\section{Semiclassical Gaussian rate with a zero-point broadened width}

\subsection{Premises and conventions}

An electron hops from a trap $D$ to a trap $A$ in a model gate oxide. The two trap states are coupled to the vibrations of the oxide, and the Hamiltonian is
\begin{equation}
H=|D\rangle H_D\langle D|+|A\rangle H_A\langle A|+V\bigl(|D\rangle\langle A|+|A\rangle\langle D|\bigr).
\end{equation}
The derivation rests on five premises.
\begin{enumerate}
\item The vibrations are harmonic, and the electron shifts their equilibrium positions but leaves their frequencies $\omega_j>0$ unchanged.
\item The coupling $V$ is real and independent of the vibrational coordinates.
\item The coupling is weak enough for Fermi's golden rule, which is of second order in $V$.
\item Before each hop the vibrations are in thermal equilibrium at temperature $T>0$ with the occupied trap. We write $\beta=1/(k_BT)$.
\item The time integral for the rate is governed by one interval around $t=0$, in which the exponent may be replaced by its terms through $t^2$.
\end{enumerate}
With ladder operators obeying $[a_j,a_j^\dagger]=1$ and real dimensionless shifts $g_j$, premise 1 reads
\begin{align}
H_D&=\sum_j\hbar\omega_j\bigl(a_j^\dagger a_j+\tfrac12\bigr),\\
H_A&=\Delta G+\sum_j\hbar\omega_j\bigl[(a_j^\dagger+g_j)(a_j+g_j)+\tfrac12\bigr].
\end{align}
The Huang--Rhys factors and the reorganisation energy are defined by
\begin{equation}
S_j=g_j^2,\qquad \lambda=\sum_jS_j\hbar\omega_j>0 .
\end{equation}
The operators $a_j+g_j$ obey the same commutation relations as $a_j$. The spectrum of $H_A$ is therefore that of $H_D$ moved by $\Delta G$, and the vibrational partition functions satisfy
\begin{equation}
Z_A=e^{-\beta\Delta G}Z_D .
\label{eq:Z}
\end{equation}
Hence $\Delta G$ is both the difference of the ground-state energies and the free-energy difference, acceptor minus donor. A negative $\Delta G$ means a hop downhill.

\subsection{From the golden rule to a time integral}

Let $|m\rangle$ and $|n\rangle$ be the vibrational eigenstates of $H_D$ and $H_A$, with energies $E_m^D$ and $E_n^A$, and let $p_m=e^{-\beta E_m^D}/Z_D$. By premises 2 to 4 the forward rate is
\begin{equation}
k_f=\frac{2\pi V^2}{\hbar}\sum_{m,n}p_m|\langle n|m\rangle|^2\,\delta(E_n^A-E_m^D).
\label{eq:golden}
\end{equation}
We insert $\delta(E)=(2\pi\hbar)^{-1}\int_{-\infty}^{\infty}e^{-iEt/\hbar}\,dt$. The phase factors then turn into evolution operators, and the sum over $n$ is removed by completeness:
\begin{equation}
k_f=\frac{V^2}{\hbar^2}\int_{-\infty}^{\infty}dt\,
\bigl\langle e^{iH_Dt/\hbar}e^{-iH_At/\hbar}\bigr\rangle_D ,
\label{eq:time}
\end{equation}
where $\langle\cdots\rangle_D$ is the thermal average over the donor vibrations.

\subsection{The thermal average}

The modes are independent, so the average is $e^{-i\Delta Gt/\hbar}$ times a product of factors $f_j(t)$. For one mode we drop the index and introduce the displacement operator
\begin{equation}
D=e^{g(a^\dagger-a)},\qquad D^\dagger aD=a+g .
\end{equation}
It gives $(a^\dagger+g)(a+g)=D^\dagger a^\dagger a D$. With $h=\hbar\omega(a^\dagger a+\frac12)$ the factor becomes
\begin{equation}
f(t)=\bigl\langle e^{iht/\hbar}D^\dagger e^{-iht/\hbar}D\bigr\rangle
=\bigl\langle e^{A}e^{B}\bigr\rangle ,
\end{equation}
where the free evolution $a\to ae^{-i\omega t}$ has been used, and
\begin{equation}
A=-g\bigl(a^\dagger e^{i\omega t}-ae^{-i\omega t}\bigr),\qquad B=g(a^\dagger-a).
\end{equation}
The commutator is a number,
\begin{equation}
[A,B]=-g^2\bigl(e^{i\omega t}-e^{-i\omega t}\bigr)=-2iS\sin\omega t ,
\end{equation}
so the Baker--Campbell--Hausdorff formula reduces to $e^Ae^B=e^{A+B}e^{[A,B]/2}$. The sum of the exponents is
\begin{equation}
A+B=\alpha a^\dagger-\alpha^*a,\qquad \alpha=g(1-e^{i\omega t}),\qquad
|\alpha|^2=2S(1-\cos\omega t).
\end{equation}
Bloch's theorem states that $\langle e^{L}\rangle=e^{\langle L^2\rangle/2}$ when $L$ is linear in $a$ and $a^\dagger$ and the average is thermal for a harmonic oscillator. Here
\begin{equation}
\langle(A+B)^2\rangle=-|\alpha|^2\langle a^\dagger a+aa^\dagger\rangle=-|\alpha|^2(2\bar n+1),
\end{equation}
with $\bar n=(e^{\beta\hbar\omega}-1)^{-1}$, and therefore
\begin{equation}
2\bar n+1=\coth\frac{\beta\hbar\omega}{2}.
\label{eq:coth}
\end{equation}
Collecting both exponents and restoring all modes, we obtain
\begin{align}
k_f&=\frac{V^2}{\hbar^2}\int_{-\infty}^{\infty}dt\,e^{-i\Delta Gt/\hbar-\Phi(t)},
\label{eq:full}\\
\Phi(t)&=\sum_jS_j\Bigl[\coth\frac{\beta\hbar\omega_j}{2}\,(1-\cos\omega_jt)+i\sin\omega_jt\Bigr].
\label{eq:phi}
\end{align}
Premise 5 has not been used up to this point.

\subsection{Expansion through second order in time}

With $1-\cos\omega_jt=\frac12\omega_j^2t^2+O(t^4)$ and $\sin\omega_jt=\omega_jt-\frac16\omega_j^3t^3+O(t^5)$, the exponent is
\begin{equation}
\Phi(t)=\frac{i\lambda t}{\hbar}+\frac{s^2t^2}{2\hbar^2}-\frac{i\kappa_3t^3}{6\hbar^3}+O(t^4),
\label{eq:expand}
\end{equation}
where
\begin{equation}
s^2=\sum_jS_j(\hbar\omega_j)^2\coth\frac{\beta\hbar\omega_j}{2},\qquad
\kappa_3=\sum_jS_j(\hbar\omega_j)^3 .
\label{eq:width}
\end{equation}
No assumption about the ratio of $\hbar\omega_j$ to $k_BT$ has entered. By premise 5 we keep the terms through $t^2$, and with $\tau=t/\hbar$ the rate becomes
\begin{equation}
k_f=\frac{V^2}{\hbar}\int_{-\infty}^{\infty}d\tau\,
e^{-i(\Delta G+\lambda)\tau-s^2\tau^2/2}.
\end{equation}
Completing the square,
\begin{equation}
-i(\Delta G+\lambda)\tau-\frac{s^2\tau^2}{2}
=-\frac{s^2}{2}\Bigl[\tau+\frac{i(\Delta G+\lambda)}{s^2}\Bigr]^2-\frac{(\Delta G+\lambda)^2}{2s^2},
\end{equation}
and shifting the contour, which is allowed because the integrand is entire and decays at both ends of the strip, leaves a Gaussian integral of value $\sqrt{2\pi}/s$. The result is
\begin{equation}
k_f=\frac{2\pi V^2}{\hbar}\,\frac{1}{\sqrt{2\pi s^2}}\,
\exp\Bigl[-\frac{(\Delta G+\lambda)^2}{2s^2}\Bigr].
\label{eq:result}
\end{equation}

\subsection{Meaning and limits of the width}

The difference of the two vibrational Hamiltonians is the vertical energy gap,
\begin{equation}
H_A-H_D=\Delta G+\lambda+\sum_j\hbar\omega_jg_j(a_j+a_j^\dagger).
\end{equation}
Its thermal mean over the donor vibrations is $\Delta G+\lambda$. Its variance is $\sum_j(\hbar\omega_j)^2S_j(2\bar n_j+1)$, which equals $s^2$ by (\ref{eq:coth}). The Gaussian in (\ref{eq:result}) is thus a normal density of the vertical gap, evaluated at gap zero. The term $2\bar n_j$ is the thermal part of the variance, and the term 1 is the zero-point part.

For $T\to0$ every hyperbolic cotangent tends to 1, and the zero-point part remains:
\begin{equation}
s^2\to\sum_jS_j(\hbar\omega_j)^2 .
\end{equation}
For $k_BT\gg\hbar\omega_j$ in all modes, $\coth y\to1/y$ with $y=\beta\hbar\omega_j/2$, and
\begin{equation}
s^2\to2\lambda k_BT .
\end{equation}
Equation (\ref{eq:result}) then becomes the classical Marcus rate
\begin{equation}
k_{\mathrm{cl}}=\frac{2\pi V^2}{\hbar}\,\frac{1}{\sqrt{4\pi\lambda k_BT}}\,
\exp\Bigl[-\frac{(\Delta G+\lambda)^2}{4\lambda k_BT}\Bigr].
\label{eq:marcus}
\end{equation}
At every finite temperature the quantum width is the larger one. The derivative of $\tanh y$ is $1/\cosh^2y<1$ for $y>0$, so $\tanh y<y$ and $\coth y>1/y$. Inserted in (\ref{eq:width}), this gives
\begin{equation}
s^2>2\lambda k_BT .
\label{eq:ineq}
\end{equation}

\subsection{The first term left out}

The cubic term of (\ref{eq:expand}) shows how the truncation depends on $\Delta G$. To first order in $\kappa_3$ the integrand gains the factor $1+i\kappa_3\tau^3/6$. Let $u=-(\Delta G+\lambda)$ and let $P(u)=(2\pi s^2)^{-1/2}e^{-u^2/2s^2}$. Since $\tau^3e^{iu\tau}=i\,\partial_u^3e^{iu\tau}$, the extra factor changes $P$ into
\begin{equation}
P-\frac{\kappa_3}{6}\,\frac{d^3P}{du^3}
=P\Bigl[1+\frac{\kappa_3}{6s^3}(x^3-3x)\Bigr],\qquad x=-\frac{\Delta G+\lambda}{s}.
\label{eq:cubic}
\end{equation}
The correction vanishes at $\Delta G=-\lambda$. For $|x|>\sqrt3$ its magnitude grows with $|x|$ without bound, because $x^3-3x$ has the derivative $3(x^2-1)>0$ there. A small cubic correction therefore confines $\Delta G$ to a bounded range that contains $-\lambda$.

\subsection{Forward and backward rates}

For the reverse hop the vibrations start in equilibrium with $A$. In terms of $b_j=a_j+g_j$ the Hamiltonian $H_A$ has unshifted oscillators and $H_D$ has shifts $-g_j$. The derivation is repeated with $g_j\to-g_j$ and $\Delta G\to-\Delta G$, while $S_j$, $\lambda$ and $s$ stay the same. Hence
\begin{equation}
k_b=\frac{2\pi V^2}{\hbar}\,\frac{1}{\sqrt{2\pi s^2}}\,
\exp\Bigl[-\frac{(\lambda-\Delta G)^2}{2s^2}\Bigr].
\end{equation}
The difference of the squares is $(\Delta G+\lambda)^2-(\lambda-\Delta G)^2=4\lambda\Delta G$, and the ratio of the Gaussian rates is
\begin{equation}
\frac{k_f}{k_b}=\exp\Bigl(-\frac{2\lambda\Delta G}{s^2}\Bigr)
=\exp\Bigl(-\frac{\Delta G}{k_B\Theta}\Bigr),\qquad
\Theta=\frac{s^2}{2\lambda k_B}.
\label{eq:ratio}
\end{equation}
The golden rule itself gives another ratio. In the backward counterpart of (\ref{eq:golden}) the weight is $e^{-\beta E_n^A}/Z_A$. The delta function sets $E_n^A=E_m^D$, so by (\ref{eq:Z}) this weight equals $p_mZ_D/Z_A=p_me^{\beta\Delta G}$. The remaining factors are the same in both directions, and
\begin{equation}
\Bigl(\frac{k_f}{k_b}\Bigr)_{\mathrm{golden\ rule}}=e^{-\beta\Delta G},
\label{eq:db}
\end{equation}
which is detailed balance. By (\ref{eq:ineq}) we have $\Theta>T$. The Gaussian pair of rates therefore violates detailed balance for every $\Delta G\neq0$, and it makes the ratio too close to 1. The truncation at $t^2$ is the cause, since (\ref{eq:db}) follows from the same premises without it.

For $\Delta G<0$ the forward rate is evaluated nearer to the centre of its Gaussian than the backward rate, because $|\Delta G+\lambda|<|\lambda-\Delta G|$. A pair that obeys detailed balance is obtained by taking $k_f$ from (\ref{eq:result}) and setting $k_b=e^{\beta\Delta G}k_f$.

\subsection{Numerical illustration: two traps in a model gate oxide}

The model oxide has two groups of modes, each represented in the sums by one energy. The assumed quanta are 15 meV and 60 meV, and the assumed total Huang--Rhys factors of the groups are 10 and 5. They give
\begin{equation}
\lambda=S_1\hbar\omega_1+S_2\hbar\omega_2 ,
\end{equation}
which is 0.450 eV. The coupling $V$ is assumed to be 1 meV and $\Delta G$ is assumed to be −0.25 eV. All five premises are adopted for this model. The widths follow from (\ref{eq:width}), the rates from (\ref{eq:result}) and (\ref{eq:marcus}), and $\Theta$ from (\ref{eq:ratio}). The last two columns compare the decimal logarithms of the forward-to-backward ratio from (\ref{eq:ratio}) and from (\ref{eq:db}).

\begin{center}
\begin{tabular}{ccccccc}
\hline
$T$ & $s$ & $k_f$ & $k_{\mathrm{cl}}$ & $\Theta$ & $\log_{10}(k_f/k_b)$ & $\log_{10}(k_f/k_b)$\\
(K) & (meV) & (ns$^{-1}$) & (ns$^{-1}$) & (K) & Gaussian & golden rule\\
\hline
100 & 146 & 10.2 & 3.28 & 274 & 4.60 & 12.6\\
200 & 157 & 10.8 & 8.42 & 318 & 3.97 & 6.30\\
300 & 173 & 11.3 & 10.6 & 385 & 3.27 & 4.20\\
\hline
\end{tabular}
\end{center}

Between 100 K and 300 K the Gaussian rate changes by a factor of 1.11, and the classical rate by a factor of 3.22. The zero-point part of $s^2$ does not depend on temperature, and it weakens the temperature dependence of the hop in this model. The relative cubic correction in (\ref{eq:cubic}) is 0.092 at 100 K and 0.069 at 300 K. At 100 K the Gaussian ratio of forward to backward rates is too small by 8.00 powers of ten, so the backward rate has to be taken from $k_b=e^{\beta\Delta G}k_f$.

On cooling, the classical forward rate falls towards zero, while the Gaussian forward rate levels off at a finite value. Both are plotted against temperature for the model oxide, with $\Delta G$ fixed at −0.25 eV, $\lambda$ at 0.450 eV and $V$ at 1 meV, and with the quanta and Huang--Rhys factors of the two groups as given above. Towards high temperature the two curves approach each other, as the classical limit of $s^2$ requires.

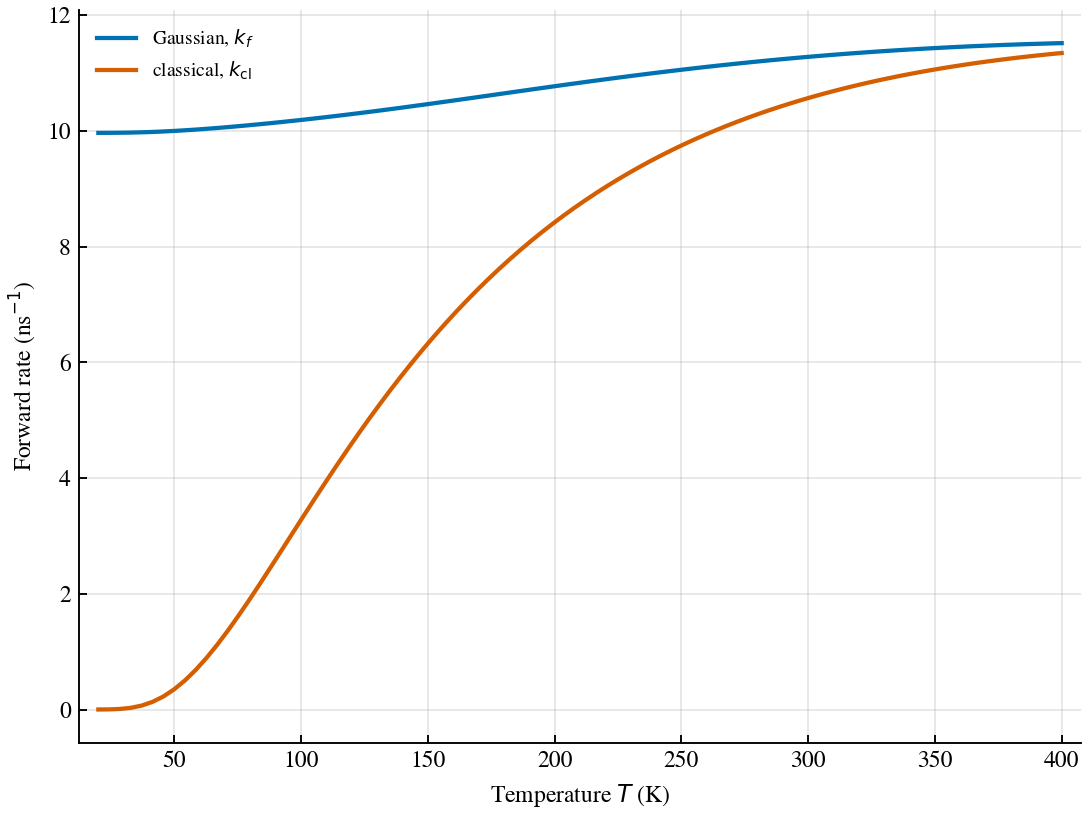

